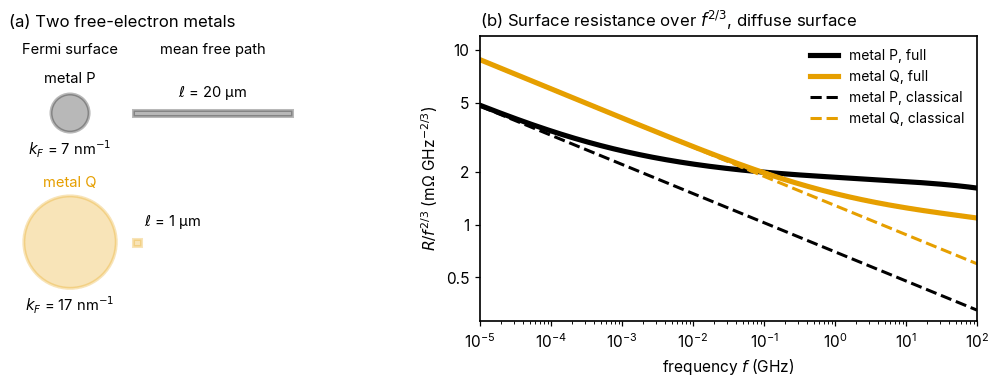

**Figure 1.** Surface resistance of two model free-electron metals with a diffuse surface. **(a)** Fermi spheres (radius $k_F$) and electron mean free paths $\ell$; circles and bars each have their own common scale. **(b)** Surface resistance $R$ divided by $f^{2/3}$, where $f$ is the frequency. Solid lines: full calculation, in which the current at a point depends on the field along the electrons' paths. Dashed lines: classical skin effect, with a local Ohm's law and the dc conductivity at all frequencies. A horizontal line would mean $R\propto f^{2/3}$.

Which metal loses less power at its surface depends on the frequency. Metal P has the longer mean free path, metal Q the larger Fermi sphere, and the solid curves in Fig. 1b show that each has the lower resistance on one side of their crossing. Since both resistances are divided by the same $f^{2/3}$, the vertical order of the curves is the order of $R$ itself. Near the left edge of the plot, where each solid curve meets its dashed one, both metals follow the classical law, $R\propto 1/(k_F\sqrt{\ell})$ at a given frequency. The path favours P by $\sqrt{20}\approx4.5$ and the Fermi sphere favours Q by $17/7\approx2.4$, so P should win by a factor of about 1.8. The solid curves agree: $8.8/4.8\approx1.8$. The dashed lines keep this ratio at every frequency, because they are parallel. A local Ohm's law with the dc conductivity would therefore make P the better choice throughout. The reversal comes from the departure of the solid curves from the dashed ones, and the two metals depart at very different frequencies. At the crossing, Q has barely left its classical line, whereas P already has nearly twice its classical resistance. P loses its lead because its long path has stopped paying off, while Q still behaves almost classically.

The long path stops paying off once it exceeds the depth of the field. Only electrons moving nearly parallel to the surface then remain in the field for a whole free path. Lengthening $\ell$ gives each of them more time to respond, but narrows the range of directions that qualify by the same factor. To leading order $\ell$ cancels, leaving $R\propto k_F^{-2/3}f^{2/3}$, provided that the field changes little while an electron crosses the layer. If both metals were in this limit, Q would win by $(17/7)^{2/3}\approx1.8$, almost the same factor by which P wins at the left edge. At the right edge we read only $1.6/1.1\approx1.5$. The orange curve is still descending towards its limit there, and the black one has bent slightly below its own, because at 100 GHz the change of the field during an electron's crossing begins to matter. The two handicaps also differ in kind. At the left edge, Q would match P if its mean free path grew to $20\,(7/17)^2\approx3.4$ µm, still far shorter than P's, so purification could remove its disadvantage. At the high-frequency end a still purer P would gain almost nothing: what it lacks is a larger Fermi sphere, which purification does not supply.